## Why does a faceted Ge island on Si(001) need a nucleation barrier?

**Question.** Take a coherent Ge island with $\{105\}$ facets, a "hut", on a wetted Si(001) surface. I would like to derive the island energy

$$E=4\,\Gamma V^{2/3}\tan^{1/3}\theta-6\,c\,V\tan\theta .$$

Where do the 4 and the 6 come from, how does the barrier depend on misfit, and what does it amount to for a square hut?

---

**Answer.** The first term is the surface energy spent on facets. The second is the strain energy recovered because the island pushes its substrate sideways. The first grows as $V^{2/3}$ and the second as $V$, so their difference has a maximum. The 4 and the 6 belong to an edge model, which is defined in Problem 3. Problem 6 integrates a closed pyramid in full, which changes both numbers and leaves all the powers as they are.

**Conventions and premises**

- $V$ is the island volume, $\theta$ the angle between facet and substrate plane, and $h(x,y)$ the local height above the wetting layer.
- $E$ is measured from the same amount of Ge spread out as a flat, uniformly strained film on the same wetting layer. The strain energy of uniformly strained Ge is common to both states and cancels.
- $\gamma_s$ and $\gamma_e$ are the energies per area of the flat surface and of the facets. Both are constants, independent of strain and film thickness. Energies of the lines where facets meet are left out.
- $\sigma$ is the in-plane stress of the uniformly strained film, equal in both directions and positive in tension.
- The substrate is an isotropic elastic half-space with shear modulus $\mu$ and Poisson ratio $\nu$. Its surface carries the wetting layer without a change of stiffness.
- The facets are shallow: the elastic energy is taken to leading order in $\tan\theta$.

## Problem 1: the surface cost

*A square island has a flat top, height $h$ and mean width $s$, the average of its base and top widths. Find its surface energy and its volume.*

**Solution.** Each facet covers a horizontal run $w=h\cot\theta$. The base therefore has width $s+w$ and the top has width $s-w$.

Seen from above, the four facets fill the area between the base and the top,

$$(s+w)^2-(s-w)^2=4sw .$$

Their true area is larger by $1/\cos\theta$, so it is $4sw/\cos\theta=4sh\csc\theta$. The island hides a flat area $(s+w)^2$ and offers a flat top $(s-w)^2$ in return. The flat area thus shrinks by $4sw=4sh\cot\theta$. Together,

$$E_{\rm surf}=4sh\,\Gamma,\qquad \Gamma=\gamma_e\csc\theta-\gamma_s\cot\theta .$$

The cost is positive when $\gamma_e>\gamma_s\cos\theta$, which is assumed from here on.

The volume follows by stacking square slices whose width falls linearly from $s+w$ to $s-w$:

$$V=h\left(s^2+\tfrac13w^2\right).$$

The top closes to a point when $s=w$. The island is then a pyramid with $V=\tfrac43h^3\cot^2\theta$ and $E_{\rm surf}=4h^2\cot\theta\,\Gamma$. Eliminating $h$ gives

$$E_{\rm surf}=6^{2/3}\,\Gamma V^{2/3}\tan^{1/3}\theta .$$

## Problem 2: the elastic gain

*Express the strain energy released by a shallow island through its height profile.*

**Solution.** The film carries a force $\sigma h$ per unit length of a vertical cut. Where $h$ varies, the forces on the two sides of a film element do not balance, and the difference is passed to the substrate as a tangential traction

$$\mathbf f=\sigma\nabla h .$$

Let the substrate surface respond with a displacement $\mathbf u$. To leading order the film keeps its stress, so its energy changes by

$$\int\sigma h\,\nabla\!\cdot\mathbf u\,d^2r=-\int\mathbf f\cdot\mathbf u\,d^2r .$$

The integration by parts uses $h=0$ outside the island. The linear substrate stores $+\tfrac12\int\mathbf f\cdot\mathbf u\,d^2r$. The sum is

$$E_{\rm el}=-\tfrac12\int\mathbf f\cdot\mathbf u\,d^2r .$$

The displacement follows from Cerruti's solution for a tangential point force on an isotropic half-space. With $\mathbf r$ now the vector from the force to the observed surface point,

$$G_{ij}=\frac{1}{2\pi\mu}\left[(1-\nu)\frac{\delta_{ij}}{r}+\nu\frac{r_ir_j}{r^3}\right]
=\frac{1}{2\pi\mu}\left[\frac{\delta_{ij}}{r}-\nu\,\partial_i\partial_jr\right].$$

The second form uses $\partial_i\partial_jr=\delta_{ij}/r-r_ir_j/r^3$.

Now insert $f_i=\sigma\partial_ih$. In the term with $\partial_i\partial_jr$, two integrations by parts, with derivatives understood as distributions, let the two derivatives on $r$ contract with each other. Since $\nabla^2r=1/r$ in the plane,

$$\iint\partial_ih\;\partial'_jh'\;\partial_i\partial_jr=\iint\frac{\nabla h\cdot\nabla'h'}{r}.$$

Both terms of $G_{ij}$ therefore have the same form, and the bracket contributes a factor $1-\nu$:

$$E_{\rm el}=-\frac c2\iint\frac{\nabla h(\mathbf r_1)\cdot\nabla h(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^2r_1\,d^2r_2,\qquad c=\frac{\sigma^2(1-\nu)}{2\pi\mu}.$$

The constant $c$ is an energy per volume. It contains $\sigma^2$, so compressed and stretched islands of equal $|\sigma|$ gain equally.

## Problem 3: the edge model and its 4 and 6

*Find the elastic gain per length of a long flat-topped island. Use it to estimate the energy of a compact one.*

**Solution.** Let the island be long in $y$, with length $L$. Integrating $1/r$ along $y$ gives $2\ln(L/|x_1-x_2|)$ for $L\gg|x_1-x_2|$. The part with $\ln L$ drops out because $\int h'(x)\,dx=0$. What remains is

$$\frac{E_{\rm el}}{L}=c\iint h'(x_1)h'(x_2)\ln|x_1-x_2|\,dx_1dx_2 .$$

The slope is $+\tan\theta$ on one strip of width $w$ and $-\tan\theta$ on another, with their centres a distance $s$ apart. Three facts suffice:

1. One strip with itself gives $\int_0^w\!\int_0^w\ln|x_1-x_2|\,dx_1dx_2=w^2\left(\ln w-\tfrac32\right)$.
2. Two strips with $s\gg w$ give $w^2\ln s$.
3. The slope times the width is the height, $w\tan\theta=h$.

There are two self terms with a plus sign and two cross terms with a minus sign, hence

$$\frac{E_{\rm el}}{L}=-2ch^2\left[\ln\frac sw+\frac32\right].$$

The **edge model** of a compact square island now makes three assumptions:

- each of the two pairs of opposite facets gains this energy with $L=s$;
- the volume is counted as $V=s^2h$;
- both expressions are continued down to a closed top, $s=w=h\cot\theta$.

At that point the logarithm vanishes and the $\tfrac32$ survives. The two pairs give

$$E_{\rm el}=-2\cdot2ch^2s\cdot\tfrac32=-6ch^2s=-6cV\,\frac hs=-6\,cV\tan\theta .$$

The surface cost of Problem 1 is $4sh\Gamma=4h^2\cot\theta\,\Gamma$. With $V=h^3\cot^2\theta$ this becomes $4\Gamma V^{2/3}\tan^{1/3}\theta$. The sum is the energy in the question:

$$E=4\,\Gamma V^{2/3}\tan^{1/3}\theta-6\,cV\tan\theta .$$

So the 4 counts four facets, and the 6 is two facet pairs times $2\times\tfrac32$.

## Problem 4: the top of the barrier

*For $E=A\,\Gamma V^{2/3}\tan^{1/3}\theta-B\,cV\tan\theta$ with positive numbers $A$ and $B$, find the critical volume and the barrier.*

**Solution.** The derivative is

$$\frac{dE}{dV}=\tfrac23A\,\Gamma\tan^{1/3}\theta\;V^{-1/3}-B\,c\tan\theta .$$

It falls steadily with $V$, from positive to negative values, so $E$ has a single maximum. Setting the derivative to zero gives $V_c^{1/3}=\dfrac{2A\Gamma}{3Bc}\tan^{-2/3}\theta$, or

$$V_c=\left(\frac{2A\Gamma}{3Bc}\right)^3\cot^2\theta .$$

At this volume the elastic gain equals two thirds of the surface cost. The barrier is the remaining third:

$$E_c=\tfrac13A\,\Gamma V_c^{2/3}\tan^{1/3}\theta=\frac{4A^3}{27B^2}\,\frac{\Gamma^3}{c^2}\cot\theta .$$

For the edge model, $A=4$ and $B=6$. This yields the **Tersoff–LeGoues barrier**

$$V_c=\left(\frac{4\Gamma}{9c}\right)^3\cot^2\theta,\qquad E_c=\frac{4^3}{3^5}\,\frac{\Gamma^3}{c^2}\cot\theta ,$$

where the numerical factor $4^3/3^5$ is 0.263.

An island below $V_c$ lowers its energy by shrinking, and one above $V_c$ lowers it by growing. The energy returns to zero at $V=\left(\tfrac32\right)^3V_c$. Beyond that volume the island is lower in energy than the flat film.

## Problem 5: the role of misfit

*How do $V_c$ and $E_c$ change with the misfit strain $\varepsilon$ at fixed surface energies, elastic constants and facet angle?*

**Solution.** Linear elasticity gives $\sigma=M\varepsilon$ with a biaxial modulus $M$. Then $c\propto\varepsilon^2$, while $\Gamma$ stays fixed. From $V_c\propto c^{-3}$ and $E_c\propto c^{-2}$,

$$V_c\propto\varepsilon^{-6},\qquad E_c\propto\varepsilon^{-4}.$$

Halving the misfit multiplies the critical volume by $2^6$ and the barrier by $2^4$. The numbers $A$ and $B$ play no part in these powers.

## Problem 6: the closed pyramid without the edge model

*Evaluate the integral of Problem 2 for a closed square pyramid.*

**Solution.** Let the base have width $b$, so that $V=\tfrac16b^3\tan\theta$. In units of $b$ the base is a unit square, which its diagonals cut into four triangles. On each triangle $\nabla h$ has magnitude $\tan\theta$ and points from the outer edge towards the centre. Scaling out $b$ leaves a pure number $J$:

$$E_{\rm el}=-\frac c2\tan^2\theta\;b^3J=-3J\,cV\tan\theta .$$

**Reducing $J$.** Write $T$ for the double integral of $1/r$ over one triangle with itself, $Y$ for that over two neighbours, and $X$ for that over two opposite triangles. Neighbours have perpendicular gradients and contribute nothing. Opposite triangles have opposite gradients. So $J=4T-4X$.

Two relations remove $X$ and $Y$:

- The whole square has the self-integral $Q=4T+8Y+4X$.
- Two neighbours form half the square. This is a triangle of the same shape, larger by $\sqrt2$, and the self-integral scales as length cubed. Hence $2\sqrt2\,T=2T+2Y$.

The result is

$$J=8T+8Y-Q=8\sqrt2\,T-Q .$$

**Self-integrals from the boundary.** Let $\phi$ be the integral of $1/r$ over a figure, seen from one of its points. Enlarge the figure slightly about an origin. Because the self-integral scales as length cubed, three times its value equals $2\oint(\mathbf r\cdot\mathbf n)\,\phi\,dl$, with $\mathbf n$ the outward normal.

In polar coordinates about the observing point, $\phi$ is the sum over the visible edges of $d\left[\operatorname{arsinh}(p/d)+\operatorname{arsinh}(q/d)\right]$. Here $d$ is the distance to the edge's line, and $p$ and $q$ are the distances from the foot of the perpendicular to the edge's ends. The triangle and the square used here have no obtuse angle, so the foot lies on the edge itself.

*Triangle.* Put the origin at the right-angled corner. The hypotenuse, of length 1 and at distance $\tfrac12$, is then the one edge that contributes. With $\Lambda=\operatorname{arsinh}1=\ln(1+\sqrt2)$,

$$T=\frac{\sqrt2}{3}\int_0^1u\left[\Lambda+\operatorname{arsinh}\frac{1-u}{u}\right]du=\frac{(1+\sqrt2)\,\Lambda}{6}.$$

The second part of the integral equals $\Lambda/(2\sqrt2)$, as integration by parts shows.

*Square.* Put the origin at the centre. All four edges contribute equally, so

$$Q=\frac43\int_0^1\left[2\operatorname{arsinh}u+2u\operatorname{arsinh}\frac1u\right]du=4\Lambda-\frac43(\sqrt2-1).$$

**Result.** Inserting both,

$$J=\tfrac43(\sqrt2-1)(1+\Lambda),\qquad B=3J=4(\sqrt2-1)\left[1+\ln(1+\sqrt2)\right].$$

The value of $B$ is 3.117. With $A=6^{2/3}$ from Problem 1, the formulas of Problem 4 become

$$V_c=\frac{32}{3B^3}\left(\frac{\Gamma}{c}\right)^3\cot^2\theta,\qquad E_c=\frac{16}{3B^2}\,\frac{\Gamma^3}{c^2}\cot\theta .$$

This barrier is 2.08 times that of the edge model, whatever the material.

## Problem 7: a square Ge hut on Si(001)

*Put numbers into both versions for a hut with $\{105\}$ facets.*

**Solution.**

**Facet angle.** The normal $(1,0,5)$ leans from the surface normal by $\tan\theta=\tfrac15$ in the unstrained cubic lattice, so $\theta$ is 11.3 degrees.

**Surface energies.** The model uses the assumed values $\gamma_s=$ 1.0 J/m² for the wetted flat surface and $\gamma_e=$ 1.0 J/m² for the facets. They give $\Gamma=$ 0.0990 J/m². This is far less than either surface energy, because the larger facet area is largely offset by the flat area it hides.

**Film stress.** The compiled constants of Ge are $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (Råsander 2015). For a (001) film with a free top surface, $\sigma_{zz}=0$ requires $\varepsilon_{zz}=-2(C_{12}/C_{11})\varepsilon$, and hence

$$M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

This is 141 GPa. With an assumed misfit strain of magnitude 0.04, the stress has the magnitude 5.65 GPa.

**Substrate.** The compiled constants of Si are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018). The isotropic half-space of the model takes their Voigt averages:

$$\mu=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad K=\frac{C_{11}+2C_{12}}3,\qquad \nu=\frac{3K-2\mu}{6K+2\mu}.$$

These give $\mu=$ 68.0 GPa and $\nu=$ 0.218. The elastic constant of the island problem is then $c=$ 58.4 MPa, that is, 58.4 MJ/m³.

**Barrier.**

| Quantity | Edge model | Closed pyramid |
|---|---|---|
| $A$ | 4 | 3.30 |
| $B$ | 6 | 3.12 |
| $V_c$ (nm³) | 10.7 | 42.8 |
| $E_c$ (eV) | 2.34 | 4.87 |
| $E_c$ at half the misfit (eV) | 37.4 | 77.9 |

The critical closed pyramid has a base width of 10.9 nm and a height of 1.09 nm.

Setting $dE/dV=0$, as in Problem 4, locates the maximum of each curve of island energy against volume, drawn here for $\Gamma=$ 0.0990 J/m², $c=$ 58.4 MPa and $\tan\theta=\tfrac15$. The closed pyramid has the higher barrier and reaches it at the larger volume. In the range shown, only the edge-model curve falls below the energy of the flat film.

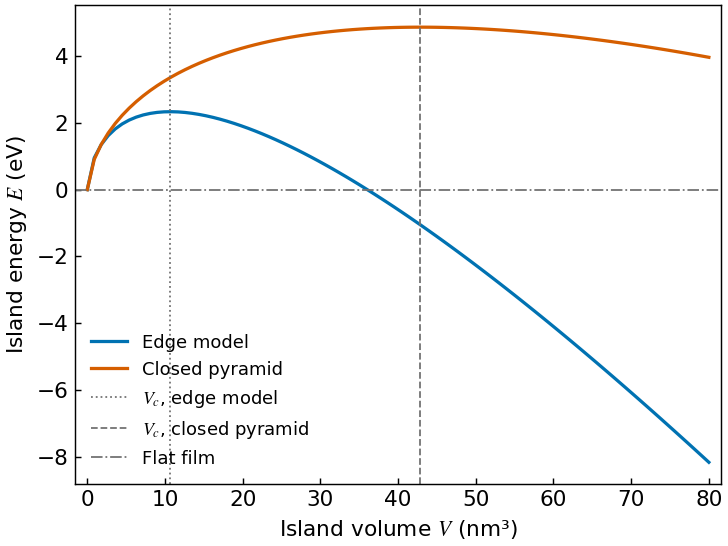

**Sensitivity.** The barrier contains $\Gamma^3$, and $\Gamma$ is a small difference of two large terms. Raising $\gamma_e$ by 1 percent at fixed $\gamma_s$ multiplies $E_c$ by 3.48 in both versions. The values in the table therefore belong to the assumed surface energies and misfit. The laws $V_c\propto\varepsilon^{-6}$ and $E_c\propto\varepsilon^{-4}$ hold for any fixed choice of them with $\Gamma>0$.